# Sigmund formula for the linear-cascade yield

**Result.** For an isotropic cascade with $m=0$ scattering below a planar barrier $U$,

$$Y=\frac{3}{4\pi^2}\,\frac{F_D(0)}{N C_0 U},\qquad F_D(0)=\alpha N S_n(E_{\rm ion}).$$

$Y$ is the mean number of target atoms ejected per ion. $N$ is the atomic density, $F_D(0)$ the energy given to atomic motion per unit depth at the surface, and $S_n$ the nuclear stopping cross section of the ion. The second relation defines the dimensionless factor $\alpha$.

## Premises

1. **Linear cascade.** Moving atoms strike atoms at rest. Energy is shared between the two partners, without electronic loss or bulk binding loss.
2. **Scattering, $m=0$.** An atom of energy $E$ transfers energy $T$ to an equal-mass partner with
$$d\sigma=C_0\,\frac{dT}{T},\qquad 0<T<E.$$
3. **Isotropy.** Flight directions in the cascade are isotropic at every energy.
4. **Uniform source.** The ion starts $n_i$ recoils of energy $E_i$ per unit depth. The $n_i$ are constant over the extent of a recoil's cascade, and $\sum_i n_iE_i=F_D(0)$.
5. **Surface.** The cascade is computed as if the medium continued through the plane $x=0$. An outward crossing at angle $\theta$ to the normal counts as an ejection if $E\cos^2\theta>U$.
6. **Energies.** $E_i/U\to\infty$ for the recoils that carry the energy.

## Step 1: from path length to ejections

A track at angle $\theta$ has length $dx/|\cos\theta|$ in a slab of thickness $dx$. Hence

$$\text{crossings}=|\cos\theta|\times\text{path length per unit depth}.$$

Put $\mu=\cos\theta$, positive outward. The isotropic average over the directions that escape is

$$w(E)=\frac{1}{4\pi}\,2\pi\int_{\sqrt{U/E}}^{1}\mu\,d\mu=\frac14\left(1-\frac UE\right),\qquad E>U,$$

and $w=0$ for $E<U$.

Let $H(E)$ be the integral of $w$ along all tracks of the cascade started by one atom of energy $E$. With uniform sources, the path length per unit depth at the plane is $n_i$ times the whole path length of one cascade. Therefore

$$Y=\sum_i n_i H(E_i).$$

## Step 2: equation for $H$

Follow the starting atom over a path $\delta\ell$. Cut off transfers below $\tau$ at first, so that the total cross section $\sigma$ is finite:

$$H(E)=w(E)\,\delta\ell+(1-N\sigma\,\delta\ell)H(E)+N\,\delta\ell\int d\sigma\,[H(E-T)+H(T)].$$

Cancel $H(E)$, divide by $\delta\ell$, collect the terms under one integral and let $\tau\to0$:

$$N C_0\int_0^E\frac{dT}{T}\,[H(E)-H(E-T)-H(T)]=w(E).$$

Scale with $x=E/U$, $T=tE$ and $h(x)=4NC_0H(E)$:

$$\int_0^1\frac{dt}{t}\,[h(x)-h((1-t)x)-h(tx)]=1-\frac1x\quad(x>1),$$

with $h=0$ for $x<1$.

**Growth bound.** Put $x^2$ in place of $h$ on the left. The result is $x^2\int_0^1 2(1-t)\,dt=x^2$, which exceeds $1-1/x$. So the sum of $x^2$ over the moving atoms falls, on average, at least as fast as the score of $h$ accumulates. Hence $h\le x^2$.

## Step 3: Mellin transform

By the growth bound,

$$\tilde h(s)=\int_0^\infty h(x)\,x^{-s-1}dx$$

converges for $\mathrm{Re}\,s>2$. Since $h(ax)$ has the transform $a^s\tilde h(s)$,

$$K(s)\,\tilde h(s)=\int_1^\infty\left(1-\frac1x\right)x^{-s-1}dx=\frac1s-\frac1{s+1}=\frac{1}{s(s+1)},$$

$$K(s)=\int_0^1\frac{dt}{t}\,[1-(1-t)^s-t^s].$$

The first two terms of $K$ give Euler's integral $\psi(s+1)+\gamma_E$, where $\psi$ is the digamma function and $\gamma_E$ Euler's constant. The last gives $-1/s$. With $\psi(s+1)=\psi(s)+1/s$,

$$K(s)=\psi(s)+\gamma_E=\sum_{k=0}^\infty\left(\frac1{k+1}-\frac1{k+s}\right).$$

**Zeros of $K$.**

- The imaginary part is $\mathrm{Im}\,K=\mathrm{Im}\,s\,\sum_k|k+s|^{-2}$. It vanishes only for real $s$, so all zeros are real.
- For real $s>0$ each term of the series increases with $s$, and $K(1)=0$. So $s=1$ is the one zero with $\mathrm{Re}\,s>0$. It expresses energy conservation: $h\propto x$ makes the left side of the cascade equation vanish.
- The slope there is
$$K'(1)=\sum_{k=0}^\infty\frac1{(k+1)^2}=\frac{\pi^2}{6}.$$

## Step 4: inversion at high energy

For $c>2$,

$$h(x)=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}\frac{x^s\,ds}{s(s+1)K(s)}.$$

On vertical lines $|K|$ grows as $\ln|s|$, so the integral converges absolutely. It still does with an extra factor $|s|^{1/2}$, so $h$ is Hölder continuous with exponent $1/2$. This makes the integral over $T$ in Step 2 converge at $T\to0$.

Shift the line to $\mathrm{Re}\,s=0$. At $s=0$ the integrand is regular, because $sK(s)\to-1$. The shift crosses one pole, at $s=1$, with residue

$$\frac12\,\frac{x}{K'(1)}=\frac{3x}{\pi^2}.$$

On the new line $|x^s|=1$, so what remains is bounded by a constant independent of $x$:

$$h(x)=\frac{3x}{\pi^2}+O(1),\qquad H(E)=\frac{3E}{4\pi^2NC_0U}\left[1+O\!\left(\frac UE\right)\right].$$

Step 4 replaces $h(x)$ by the line $3x/\pi^2$; the plot compares the two, with $h$ summed from the residues at $s=1$ and at the four nearest poles with $\mathrm{Re}\,s<0$. In these scaled variables no other parameter enters. The full $h$ lies below the line near the threshold $x=1$ and closes in on it at high energy.

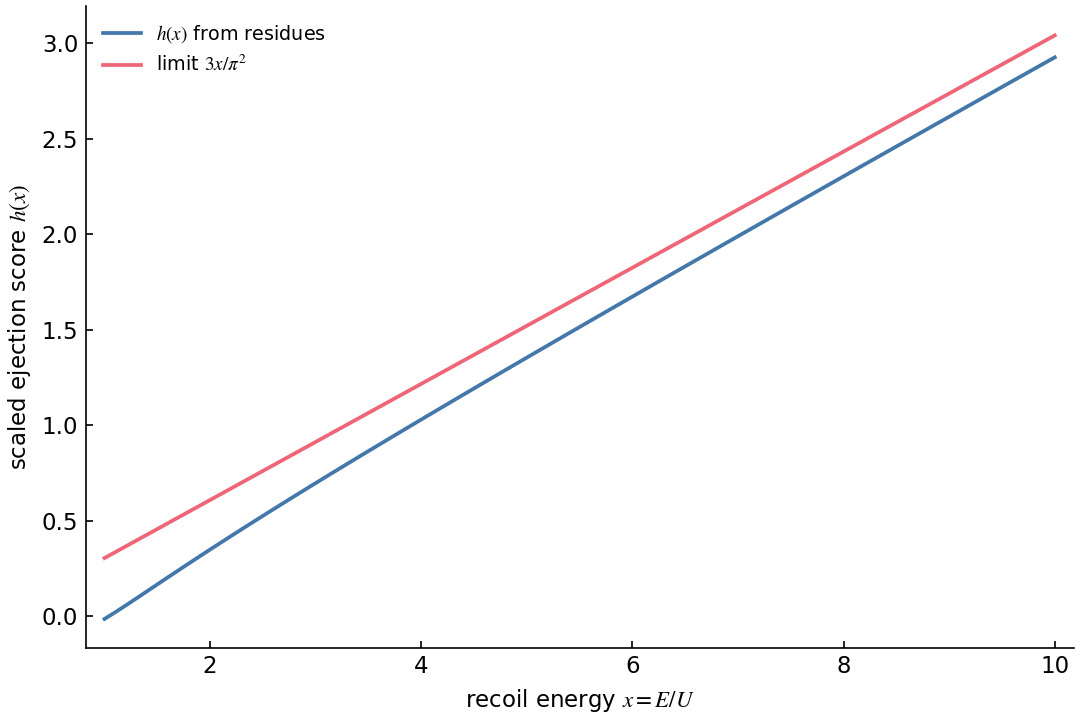

## Step 5: yield

Insert $H$ into the sum of Step 1 and use premises 4 and 6:

$$Y=\frac{3}{4\pi^2NC_0U}\sum_i n_iE_i=\frac{3}{4\pi^2}\,\frac{F_D(0)}{NC_0U}.$$

With $F_D(0)=\alpha NS_n$ the atomic density cancels:

$$\boxed{Y=\frac{3}{4\pi^2}\,\frac{\alpha\,S_n(E_{\rm ion})}{C_0\,U}}$$

A denser target receives more energy per depth, but its moving atoms travel shorter paths in the same proportion.

## Illustration: 2 keV Ar$^+$ on a model titanium target

**Inputs.** The masses are $M_1=$ 39.95 amu (Ar) and $M_2=$ 47.87 amu (Ti). The model parameters are assumed:

| assumed parameter | value |
|---|---|
| $\alpha$ | 0.25 |
| $C_0$ | 1.8 Å$^2$ |
| $U$ | 5 eV |
| ion–atom constant $A$ | 500 eV Å$^2$ |

**Stopping.** The ion is assumed to scatter with

$$d\sigma_{\rm ion}=A\,E_{\rm ion}^{-1/2}\,T^{-3/2}dT,\quad 0<T<\gamma E_{\rm ion},\quad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}.$$

Then

$$S_n=\int_0^{\gamma E_{\rm ion}}T\,d\sigma_{\rm ion}=2\sqrt\gamma\,A .$$

The masses give $\gamma=$ 0.9919, hence $S_n=$ 996 eV Å$^2$.

**Yield.** The boxed formula gives

$$Y=\frac{3\alpha S_n}{4\pi^2C_0U},$$

that is, **2.10 atoms per ion** for this model.

**Check of premise 6.** The largest recoil energy is $\gamma E_{\rm ion}=$ 1.98 keV. A recoil that starts below $U$ ejects nothing, yet the limiting formula credits its energy. In the ion's collisions at $E_{\rm ion}$, such recoils take the share

$$\frac{\int_0^U T\,d\sigma_{\rm ion}}{\int_0^{\gamma E_{\rm ion}}T\,d\sigma_{\rm ion}}=\sqrt{\frac{U}{\gamma E_{\rm ion}}}$$

of the transferred energy, here 5.02 %.